1. At the premises.

The slope of a free-energy profile is the conditional average of a local quantity, which can be built from any vector field that advances the collective variable at unit rate. Four premises give this result.

(a) The system is classical and in canonical equilibrium at temperature T; k is Boltzmann's constant and β = 1/(kT). The configuration q ranges over ℝⁿ in orthonormal Cartesian coordinates, and ∇, div and the volume element dq are Euclidean. The masses are constant, so the momentum integral is a constant factor and is dropped.

(b) The potential energy U(q) is smooth, and ρ = exp(−βU) has a finite integral.

(c) The collective variable ξ(q) takes every value s of an open interval J. In the region where ξ lies in J, it is smooth and ∇ξ ≠ 0. The configurations with ξ in any closed, bounded subinterval of J form a compact set.

(d) The field w(q) is smooth in that region and obeys

w·∇ξ = 1.  (1)

Such a field is called an inverse gradient of ξ.

2. At the definition of F.

Define

Q(s) = ∫ δ(ξ − s) ρ dq,
F(s) = −kT ln[Q(s)/Q₀],
⟨A⟩ₛ = (1/Q(s)) ∫ A δ(ξ − s) ρ dq.  (2)

Q is proportional to the probability density of ξ, and ⟨A⟩ₛ is the average of a smooth function A(q) on the condition ξ = s. The constant Q₀ makes the argument of the logarithm dimensionless and drops out of dF/ds.

3. At the delta function.

Let Σ(s) be the level surface ξ = s, with area element dS. Neighbouring surfaces Σ(s) and Σ(s + ds) lie a normal distance ds/|∇ξ| apart. The co-area formula, which applies because ∇ξ ≠ 0, accordingly splits the volume element as dq = ds dS/|∇ξ|. The integrals in (2) therefore mean

Q(s)⟨A⟩ₛ = ∫ A ρ dS/|∇ξ|, taken over Σ(s).  (3)

The conditional weight on the surface is thus ρ/|∇ξ|. By the implicit function theorem ξ can serve as a local coordinate, and finitely many such patches cover the compact surface. Hence Q is positive and smooth, and ⟨A⟩ₛ is smooth in s.

Now take a smooth test function φ(s) that vanishes outside a closed, bounded subinterval of J. Multiplying (3) by φ and integrating over s gives

∫ φ(ξ) A ρ dq = ∫ φ(s) Q(s) ⟨A⟩ₛ ds.  (4)

This form lets us proceed without differentiating a delta function.

4. At "integrate by parts".

For any smooth field w define

f[w] = w·∇U − kT div w.  (5)

Since ∇φ(ξ) = φ′(ξ)∇ξ and ∇ρ = −βρ∇U, the product rule gives

div(φ(ξ) ρ w) = ρ {φ′(ξ) w·∇ξ − β φ(ξ) f[w]}.  (6)

By premise (c), the field φ(ξ)ρw vanishes outside a compact set. The divergence theorem then makes the integral of the left side zero, with no boundary term. On the right, put w·∇ξ = 1 and apply (4) to each term:

∫ φ′ Q ds = β ∫ φ Q ⟨f[w]⟩ₛ ds.

One integration by parts in s turns the left side into −∫ φ Q′ ds. So the continuous function Q′ + βQ⟨f[w]⟩ₛ integrates to zero against every φ, and by the fundamental lemma of the calculus of variations it vanishes on J. With dF/ds = −kT Q′/Q from (2),

dF/ds = ⟨w·∇U − kT div w⟩ₛ.  (7)

This is the mean-force formula, valid for s in J under premises (a) to (d). In the sign convention used here, the mean force that pushes ξ towards larger values is −dF/ds.

5. At the divergence term.

Move configurations along dq/dτ = w. By (1), dξ/dτ = 1, so the flow carries Σ(s) onto Σ(s + τ) within J. Along the way the energy changes at the rate w·∇U. By Liouville's formula, a small volume V carried with the flow changes at the rate d(ln V)/dτ = div w. Therefore f[w] is the rate of change of U − kT ln V. The first term of (7) counts the work of the displacement, and the second counts the configuration space gained or lost by it.

6. At the choice w = ∇ξ/|∇ξ|².

Let ν = ∇ξ/|∇ξ| be the unit normal of Σ(s). Condition (1) says that w·ν = 1/|∇ξ|, which is the co-area weight in (3). Thus Q(s) is the flux of ρw through Σ(s) for every inverse gradient. The co-area weight fixes the normal component of w and leaves the tangential part free. Setting that part to zero gives the shortest inverse gradient,

w₀ = ∇ξ/|∇ξ|²,
div w₀ = ∇²ξ/|∇ξ|² − 2(∇ξ·H∇ξ)/|∇ξ|⁴.  (8)

Here H is the matrix of second derivatives of ξ, and H∇ξ = ∇(|∇ξ|²/2) has been used. Premise (c) makes w₀ smooth, so a field satisfying (d) exists.

7. At "same mean, different variance".

Every other inverse gradient differs from w₀ by a tangential field v, one with v·∇ξ = 0. Write (6) with v in place of w. The term in φ′ is absent, so the argument of comment 4 gives ⟨f[v]⟩ₛ = 0.

Put f₀ = f[w₀] and g = f[v]. Because (5) is linear in the field, the family w = w₀ + λv, with a constant λ, has

f[w] = f₀ + λg.

Its mean is independent of λ. Its conditional variance is

σ²(λ) = σ²(0) + 2λC + λ²G,  (9)

where C = ⟨f₀g⟩ₛ and G = ⟨g²⟩ₛ; C is a covariance because g has zero mean. If G = 0, the variance does not change. If G > 0, it has a minimum at

λ* = −C/G, with σ²(λ*) = σ²(0) − C²/G.  (10)

Whenever C ≠ 0, the shortest inverse gradient is therefore not the one of least variance. The mean of M independent samples from the conditional distribution has the standard error σ/√M, so the number of samples needed for a given error is proportional to σ².

8. At the radius of gyration.

Take N atoms of equal mass, N > 1, with their centre of mass held at the origin. The positions r₁, …, r_N then form a vector x in a linear subspace of dimension d = 3N − 3. Orthonormal coordinates in this subspace play the part of q. The radius of gyration is

ξ = √(Σᵢ |rᵢ|²/N) = |x|/√N.

Its level surfaces are spheres, and premise (c) holds on J = (0, ∞). Differentiation gives ∇ξ = x/(Nξ) and |∇ξ|² = 1/N. Hence w₀ = x/ξ, a uniform dilation of the cluster, and

div w₀ = d/ξ − (x·∇ξ)/ξ² = (d − 1)/ξ.

Formula (7) becomes

dF/ds = ⟨x·∇U⟩ₛ/s − (3N − 4)kT/s.  (11)

Of the 3N coordinates, three are removed with the centre of mass and one is ξ itself. The remaining 3N − 4 span a sphere whose area grows as s^(3N − 4), and the last term of (11) is −kT times the logarithmic derivative of that area.

9. At a model that can be integrated.

Model the contact-metal cluster Au₁₃ by tying each atom to its own site with an isotropic spring of assumed stiffness κ. The sites are assumed to be the centre and the twelve vertices of an icosahedron of fixed orientation, centred at the origin, with an assumed centre-to-vertex distance b. Then N = 13 and d = 36. The sites form a vector a in the same subspace as x, with |a| = s₀√N and s₀ = b√((N − 1)/N).

Let c be the cosine of the angle between x and a. On Σ(s),

U = (κ/2)|x − a|² = (κN/2)(s² + s₀² − 2ss₀c).

After integration over the other angles, the area element of the sphere is proportional to s^(d − 1) (1 − c²)^((d − 3)/2) dc, and |∇ξ| is constant. With z = βκNss₀,

Q(s) ∝ s^(d − 1) exp[−βκN(s² + s₀²)/2] ∫ p(c) dc,
p(c) = (1 − c²)^((d − 3)/2) exp(zc), −1 ≤ c ≤ 1.  (12)

Conditional averages of functions of c are averages with the weight p. Since ∇U = κ(x − a), the dilation field gives

f₀ = κN(s − s₀c) − (d − 1)kT/s.  (13)

Differentiating −kT ln Q directly from (12), with dz/ds = βκNs₀, gives κNs − (d − 1)kT/s − κNs₀⟨c⟩ₛ. This is the average of (13), as (7) requires.

10. At a second inverse gradient.

Project a onto the tangent plane of the sphere and define

v = [a − (a·x)x/|x|²]/s₀.

Then v·x = 0 and v·a = Ns₀(1 − c²), so v·∇U = −κNs₀(1 − c²). The product rule gives div[(a·x)x/|x|²] = (1 + d − 2)(a·x)/|x|², so div v = −(d − 1)c/s. Together,

g = (kT/s)[(d − 1)c − z(1 − c²)].  (14)

The product gp equals −kT/s times the derivative with respect to c of (1 − c²)^((d − 1)/2) exp(zc). That function vanishes at c = ±1, which confirms ⟨g⟩ₛ = 0. For w = w₀ + λv the two parts of f[w] are

w·∇U = κN[s − s₀c − λs₀(1 − c²)],
kT div w = (d − 1)(kT/s)(1 − λc).  (15)

To see which λ reduces the variance, substitute c = 1 − t/z, with 0 ≤ t ≤ 2z, and use κNs₀ = zkT/s:

f[w] = κN(s − s₀) + (kT/s)[−(1 − λ)(d − 1) + (1 − 2λ)t + λt(t − d + 1)/z].  (16)

The weight of t is proportional to [t(1 − t/(2z))]^((d − 3)/2) exp(−t). It is bounded by its limit for z → ∞, a gamma distribution whose mean and variance are both (d − 1)/2. By dominated convergence the moments tend to those of this distribution, and

σ(λ)s/(kT) → |1 − 2λ| √((d − 1)/2) as z → ∞.  (17)

The choice λ = 1/2 removes the fluctuating term of (16) that survives in this limit.

11. At the numbers for the Au₁₃ model.

Take the assumed values κ = 100 eV/nm² and b = 0.28 nm, at T = 300 K and s = 0.275 nm. Then s₀ = 0.2690 nm, kT/s = 0.0940 eV/nm and z = 3720. Quadrature of (15) with the weight p gives the following values, all in eV/nm.

λ      ⟨w·∇U⟩ₛ      kT⟨div w⟩ₛ      dF/ds      σ
0      9.422      3.290      6.131      0.392
1/2      7.784      1.653      6.131      3.36 × 10⁻⁴
1      6.147      0.015      6.131      0.392
2      2.872      -3.259      6.131      1.18

A central difference of F computed from (12), with steps of ±0.0001 nm and no use of w, gives 6.131 eV/nm. The slope is positive, so at this radius the mean force contracts the model cluster. The work term and the divergence term each change with λ, while their difference stays the same.

The limit (17) gives σ(0) = 0.393 eV/nm and the ratios 1 : 1 : 3 for λ = 0, 1 and 2; the table agrees with both to within one percent. Equation (10) places the minimum at λ* = 0.50013, where σ = 3.20 × 10⁻⁴ eV/nm. For the same standard error in dF/ds, the dilation field w₀ needs 1.4 × 10⁶ times as many independent samples in this model as the field w₀ + v/2.

The plot below shows the two terms of (7), their difference and the standard deviation σ from (9) as functions of λ, for the same model at T = 300 K and s = 0.275 nm. The work term and the divergence term fall along parallel straight lines, so dF/ds stays at 6.131 eV/nm for every λ. The standard deviation, in contrast, drops almost to zero at λ* and rises nearly linearly on either side, as the limit (17) suggests.

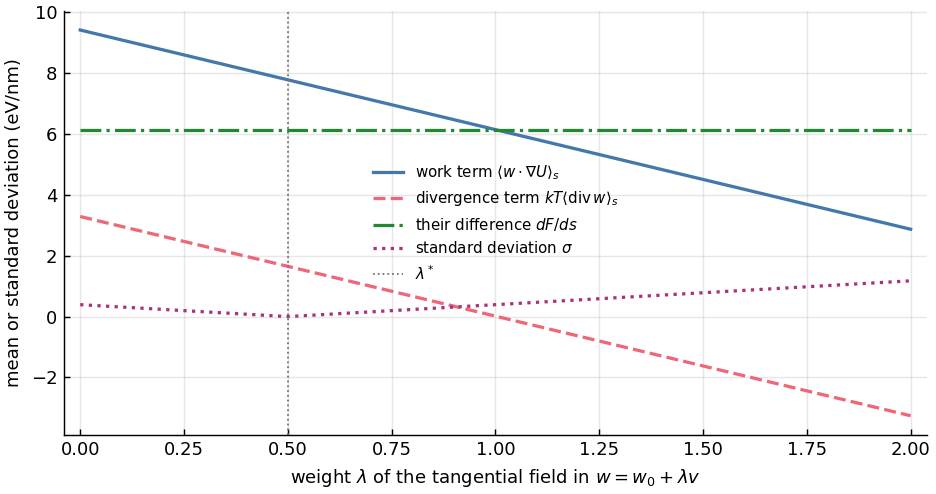

